AVERAGING TIME OF A JOHNSON-NOISE ELECTRON THERMOMETER

A Johnson-noise thermometer finds the electron temperature T of a conductor from the noise power that the conductor sends into an amplifier. The power is averaged for a finite time t, so the reading scatters from one run to the next. The nine problems below show that, for a bandwidth B and an amplifier noise temperature Tₙ, the standard deviation σ_T of the reading obeys

   σ_T/T = (1 + Tₙ/T)/√(Bt)   for Bt ≫ 1,

and they apply this result to a two-dimensional electron gas in silicon.

PREMISES AND CONVENTIONS

Boltzmann's constant is k and Planck's constant is h. Angle brackets ⟨…⟩ denote an ensemble average, Var a variance and Cov a covariance. We write sinc y = (sin y)/y. Frequencies f are in hertz. Spectral densities are one-sided: their integral over positive frequencies gives the mean square of the signal.

A1. The electrons are in equilibrium at a constant temperature T, the one they have while connected to the amplifier, and carry no bias current. They act as a resistor R, joined by a lossless line of impedance R to an amplifier of input impedance R.

A2. The amplifier and its filter have a constant power gain G between f₁ = f₀ − B/2 and f₂ = f₀ + B/2, with f₁ > 0, and zero gain at other positive frequencies. Thus B is the width of the band on the positive frequency axis; its mirror image at negative frequencies is not counted again.

A3. The band is classical, hf₂ ≪ kT.

A4. The amplifier adds noise that is uncorrelated with the noise of the electrons. Referred to the input, its power per unit bandwidth is kTₙ throughout the band, which defines Tₙ. The values of G, B and Tₙ are constant and known.

A5. The filtered output x(t′) at the instant t′ is a real, stationary Gaussian process of zero mean, scaled so that x² is the instantaneous power. The detector squares it and averages with uniform weight over the time t, giving

   P_t = (1/t) ∫₀ᵗ x(t′)² dt′.   (1)

PROBLEM 1. FROM POWER TO TEMPERATURE

Find the spectral density S(f) of the output and its mean power P. Construct from P_t a temperature reading whose mean is T.

Solution. Under A1 and A3, Nyquist's law gives the open-circuit voltage of the resistor the spectral density 4kTR. The source and the matched load form a divider that puts half of this voltage across the load, so the load voltage has the density kTR. Dividing by R gives the delivered power per unit bandwidth, kT, which is independent of R.

The powers of uncorrelated signals add, so the amplifier raises this density to k(T + Tₙ). After amplification,

   S(f) = Gk(T + Tₙ) for f₁ < f < f₂,   P = Gk(T + Tₙ)B,   (2)

and S vanishes outside the band. Inside the band we can therefore write S = P/B.

Stationarity gives ⟨x²⟩ = P at every instant, and (1) then gives ⟨P_t⟩ = P for any t. Solving (2) for T and putting the measured power in place of its mean defines the reading

   T_est = P_t/(GkB) − Tₙ.   (3)

Its mean is T. Since (3) is linear in P_t, the variance of the reading follows from the variance of P_t, which Problems 2 to 5 determine.

PROBLEM 2. THE MEMORY OF BAND-LIMITED NOISE

Find the correlation function C(τ) = ⟨x(t′)x(t′ + τ)⟩ and the integral of C² over all delays τ.

Solution. For a stationary process the Wiener–Khinchin theorem, in the one-sided convention, reads

   C(τ) = ∫₀^∞ S(f) cos(2πfτ) df.   (4)

With S = P/B in the band, the integral is P[sin(2πf₂τ) − sin(2πf₁τ)]/(2πBτ). The difference of the sines equals 2 sin(πBτ) cos(2πf₀τ), so

   C(τ) = P sinc(πBτ) cos(2πf₀τ).   (5)

This is an even function with C(0) = P. It oscillates at the centre frequency f₀ under an envelope whose first zero lies at τ = 1/B. The time scale of the envelope is thus set by the width of the band and is independent of its position.

By (4), C is the Fourier transform of the two-sided density S(|f|)/2. That density has the height P/(2B) on two intervals, one at positive and one at negative frequencies, of total length 2B. Parseval's theorem equates the integral of C² over all delays to the integral of the squared two-sided density over all frequencies:

   ∫ C(τ)² dτ = [P/(2B)]² · 2B = P²/(2B),   (6)

where τ runs from −∞ to ∞.

PROBLEM 3. FLUCTUATIONS OF THE INSTANTANEOUS POWER

Let x₁ and x₂ be values of the output a time τ apart. Express the covariance of x₁² and x₂² through C(τ).

Solution. By A5 the pair is jointly Gaussian with zero means. Each member has the variance P, and their correlation coefficient is ρ = C(τ)/P. Take two independent Gaussian variables ξ and η of zero mean and unit variance, and set

   x₁ = √P ξ,   x₂ = √P [ρξ + √(1 − ρ²) η].

This pair has the required means, variances and covariance, and these fix a joint Gaussian distribution. The moments needed are ⟨ξ²⟩ = ⟨η²⟩ = 1 and ⟨ξ⁴⟩ = 3. In the product x₁²x₂² the term proportional to ξ³η averages to zero, which leaves

   ⟨x₁²x₂²⟩ = P²[3ρ² + (1 − ρ²)] = P² + 2C(τ)².

Subtracting the product of the means, P², gives

   Cov(x₁², x₂²) = 2C(τ)².   (7)

At τ = 0 this says Var(x²) = 2P². A single instantaneous sample of the power therefore has a standard deviation √2 times its mean, whatever the gain.

PROBLEM 4. THE VARIANCE OF THE AVERAGED POWER

Write Var P_t as a single integral over the delay, and find its form for long averaging times.

Solution. The variance of the integral (1) is the double integral of the covariance of its integrand. With (7),

   Var P_t = (2/t²) ∫₀ᵗ ∫₀ᵗ C(t′ − t″)² dt′ dt″.

In a square of side L with coordinates v and w, the points for which |v − w| lies between z and z + dz fill two strips of total area 2(L − z) dz. Hence any even continuous function φ satisfies

   ∫₀ᴸ ∫₀ᴸ φ(v − w) dv dw = 2 ∫₀ᴸ (L − z) φ(z) dz.   (8)

Taking φ = C² and L = t gives

   Var P_t = (4/t) ∫₀ᵗ (1 − τ/t) C(τ)² dτ.   (9)

The weight 1 − τ/t lies between 0 and 1 and tends to 1 at each fixed τ as t grows, and C² is integrable by (6). The dominated convergence theorem then shows that t Var P_t tends to 4 times the integral of C² over positive delays. Because C is even, that integral is half of (6), or P²/(4B). For long times, therefore,

   Var P_t = P²/(Bt).   (10)

The mean of n independent samples of x² would have the variance 2P²/n, by Problem 3. Comparison with (10) shows that a long record is worth n = 2Bt independent samples of the power.

PROBLEM 5. HOW LONG IS A LONG TIME?

Put N = Bt. Evaluate the variance at finite N, and show that (10) holds when N ≫ 1 at a fixed ratio f₀/B.

Solution. Insert (4) for each of the two factors C in (9), with frequencies f and f′. The product of the two cosines is half the sum of cosines at the frequencies f − f′ and f + f′. For either frequency, called ν, integration by parts gives

   (2/t) ∫₀ᵗ (1 − τ/t) cos(2πντ) dτ = sinc²(πνt).

The variance becomes

   Var P_t = ∫₀^∞ ∫₀^∞ S(f) S(f′) [sinc²(π(f − f′)t) + sinc²(π(f + f′)t)] df df′.   (11)

This step has not used the flatness of S. For the flat band (2), call the contributions of the two terms to the relative variance F and D:

   (Var P_t)/P² = F(N) + D.   (12)

Here D is the average of sinc²(π(f + f′)t) over all pairs of frequencies in the band. Since f + f′ ≥ 2f₁ and sinc²y ≤ 1/y², it obeys

   0 ≤ D ≤ 1/(2πf₁t)² = [B/(2πf₁)]²/N².

The integrand of F depends on the difference f − f′, so (8) applies with L = B. With z = Bu it gives

   F(N) = 2 ∫₀¹ (1 − u) sinc²(πNu) du.

To evaluate this, put a = πN and introduce the sine and cosine integrals

   Si(z) = ∫₀ᶻ (sin v)/v dv,   Ci(z) = γ + ln z − ∫₀ᶻ (1 − cos v)/v dv,

where γ is Euler's constant. An integration by parts gives the first of the following integrals, and the identity 2 sin²(au) = 1 − cos(2au) gives the second:

   ∫₀¹ sinc²(au) du = Si(2a)/a − (sin²a)/a²,

   ∫₀¹ u sinc²(au) du = [γ + ln(2a) − Ci(2a)]/(2a²).

Twice their difference is

   F = 2 Si(2a)/a − [2 sin²a + γ + ln(2a) − Ci(2a)]/a².   (13)

For large z, Si(z) = π/2 − (cos z)/z + O(1/z²) and Ci(z) = O(1/z). The oscillating terms of order 1/a² combine through cos(2a) + 2 sin²a = 1, and so

   N·F(N) = 1 − δ(N) + O(1/N²),   δ(N) = [1 + γ + ln(2πN)]/(π²N).   (14)

The table compares N·F from (13) with the first two terms of (14).

   N | N·F | 1 − δ
   1 | 0.6558 | 0.6540
   10 | 0.9421 | 0.9421
   100 | 0.9919 | 0.9919
   1000 | 0.9990 | 0.9990

By (12), the ratio of the variance to its long-time form (10) is N·F + N·D. The first term tends to 1, and the second is at most [B/(2πf₁)]²/N. At fixed f₀/B the condition for (10) is therefore Bt ≫ 1: the record has to span many of the times 1/B found in Problem 2.

The curve of N·F against N = Bt rises from small values for short records and levels off at 1, the long-time form (10), which it misses by 5.8 % at N = 10 and by 0.81 % at N = 100. The approximation 1 − δ from (14) follows the full expression (13) closely down to about N = 1 and fails for much shorter records. Both curves depend on N alone; the term N·D, which also depends on f₀/B, is not included.

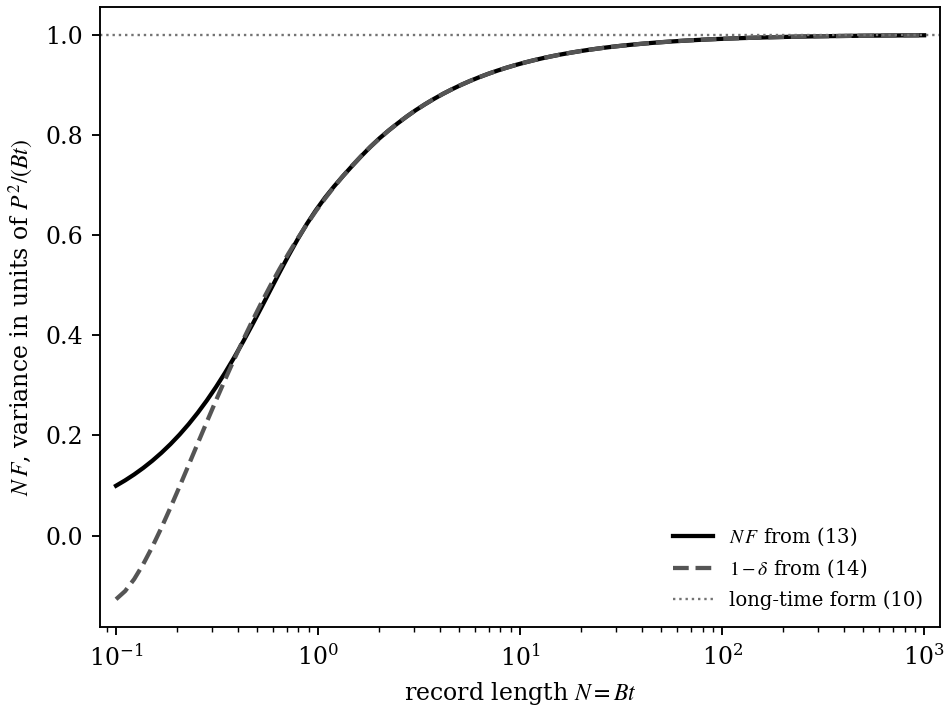

PROBLEM 6. THE TEMPERATURE ERROR AND THE AVERAGING TIME

Find the relative statistical error of the reading (3), and the time needed to bring it down to a target ε. Take one standard deviation as the measure of error.

Solution. The constant Tₙ subtracted in (3) does not contribute to the variance, so σ_T = √(Var P_t)/(GkB). Equation (10) gives √(Var P_t) = P/√(Bt), and (2) gives P/(GkB) = T + Tₙ. Hence σ_T = (T + Tₙ)/√(Bt), or

   σ_T/T = (1 + Tₙ/T)/√(Bt).   (15)

This holds under A1 to A5 for Bt ≫ 1. Setting σ_T/T = ε and solving for the time gives

   t = (1 + Tₙ/T)²/(ε²B).   (16)

The gain has cancelled, because it multiplies the mean power and its scatter alike. The amplifier noise has not cancelled: subtracting Tₙ removes its mean from the reading but leaves its fluctuations, and these lengthen the averaging by the factor (1 + Tₙ/T)². Halving the error takes four times as long, and doubling the bandwidth halves the time.

Equation (16) also gives Bt ≥ 1/ε². A target ε ≪ 1 thus ensures by itself the condition Bt ≫ 1 under which the formula was derived.

PROBLEM 7. HOW WELL MUST THE AMPLIFIER BE KNOWN?

Suppose that (3) is evaluated with the gain G(1 + g) and the noise temperature Tₙ + d, while the true values are G and Tₙ. Find the offset of the mean reading, and the conditions under which each error, taken separately, shifts it by less than εT.

Solution. The mean power is still given by (2), so the mean reading is (T + Tₙ)/(1 + g) − Tₙ − d. Subtracting T gives

   ⟨T_est⟩ − T = −(T + Tₙ) g/(1 + g) − d.   (17)

The offset contains no t, so averaging does not reduce it. For g = 0 the condition is |d| < εT. For d = 0, and to first order in g, it is

   |g| < ε/(1 + Tₙ/T).

The factor 1 + Tₙ/T that enlarges the statistical error in (15) thus also tightens the tolerance on the gain.

PROBLEM 8. HOW LOW MUST THE FREQUENCY BE?

Drop A3. By the fluctuation–dissipation theorem, the symmetrized noise of a resistor in equilibrium follows from Nyquist's law on replacing T with

   Θ(f) = T y coth y,   y = hf/(2kT).

This expression includes the zero-point noise of the source, and Tₙ counts what the amplifier adds to it. Keep A5 for the amplified output. Bound the resulting changes in the mean and in the standard deviation of the reading (3).

Solution. The partial-fraction expansion of the hyperbolic cotangent is

   y coth y = 1 + Σ 2y²/(y² + n²π²),   n = 1, 2, 3, …

Each term of the sum is positive and smaller than 2y²/(n²π²). With Σ 1/n² = π²/6, the sum lies between 0 and y²/3. Within the band y is largest at f₂, so

   0 ≤ Θ(f) − T ≤ Δ,   Δ = (hf₂)²/(12k²T).   (18)

The output density is now Gk[Θ(f) + Tₙ]. The mean of (3) is therefore the average of Θ over the band, and it exceeds T by at most Δ.

At each frequency in the band, the new density lies between the old one and 1 + Δ/(T + Tₙ) times the old one. The square bracket in (11) is non-negative, so the variance lies between its old value and that value times the square of this factor. The standard deviation thus grows by at most the fraction Δ/(T + Tₙ).

The offset stays below εT if Δ < εT, that is, if hf₂ < √(12ε) kT. This turns A3 into a sufficient condition for a given target ε.

PROBLEM 9. A SILICON TWO-DIMENSIONAL ELECTRON GAS

A two-dimensional electron gas in silicon at T = 1 K is read out by a microwave amplifier with the noise temperature Tₙ = 4 K over a bandwidth B = 100 MHz. Model the gas as a purely resistive rectangular sheet with ideal contacts and an assumed sheet resistance of 500 Ω per square. The line and the amplifier input have an assumed impedance of 50 Ω, and the band has an assumed centre frequency f₀ = 1 GHz.

(a) Find the shape of sheet that satisfies A1, and the noise powers referred to the amplifier input.
(b) Find the averaging times for relative errors of 10 %, 1 % and 0.1 %.
(c) Check the conditions on Bt and on the frequency.
(d) State what a measurement to 1 % requires of the calibration and of the time.

Solution. (a) The resistance of the sheet is its sheet resistance times its length along the current, divided by its width. The model sheet is therefore matched when it is 10 times as wide as it is long. By Problem 1 the electrons then deliver kTB = 1.38 × 10⁻¹⁵ W, and the amplifier adds kTₙB = 5.52 × 10⁻¹⁵ W. The electrons supply the fraction T/(T + Tₙ) = 0.20 of the measured power.

(b) The factor in (15) is 1 + Tₙ/T = 5.0, so the amplifier lengthens the averaging by a factor of 25. An average over 1 s has σ_T = 0.50 mK, and the error scales as 1/√t. Equation (16) gives the following times.

   ε (%) | σ_T (mK) | Bt | t (ms)
   10 | 100 | 2500 | 0.025
   1 | 10 | 2.5 × 10⁵ | 2.5
   0.1 | 1 | 2.5 × 10⁷ | 250

These times follow from T, Tₙ and B; the assumed resistances and centre frequency do not enter (16).

(c) The shortest record has N = 2500. There, (14) lowers the variance below (10) by the fraction δ = 4.6 × 10⁻⁴, and the term N·D raises it by at most the fraction 1.1 × 10⁻⁷. Both figures are smaller for the two longer records.

With the assumed centre frequency, the upper band edge is f₂ = 1.05 GHz, so that hf₂/(kT) = 0.0504. By (18) the mean reading of the model lies above T by at most Δ = 0.212 mK, which is less than a quarter of the smallest σ_T in the table. The standard deviation grows by at most the fraction 4.2 × 10⁻⁵.

(d) By Problem 7, each calibration offset taken separately stays below 10 mK if Tₙ is known to better than 10 mK and, to first order, the gain to better than 0.20 %. With the amplifier known, as A4 requires, the electron temperature of the 1 K gas is measured with a statistical error of 1 % in an averaging time of 2.5 ms.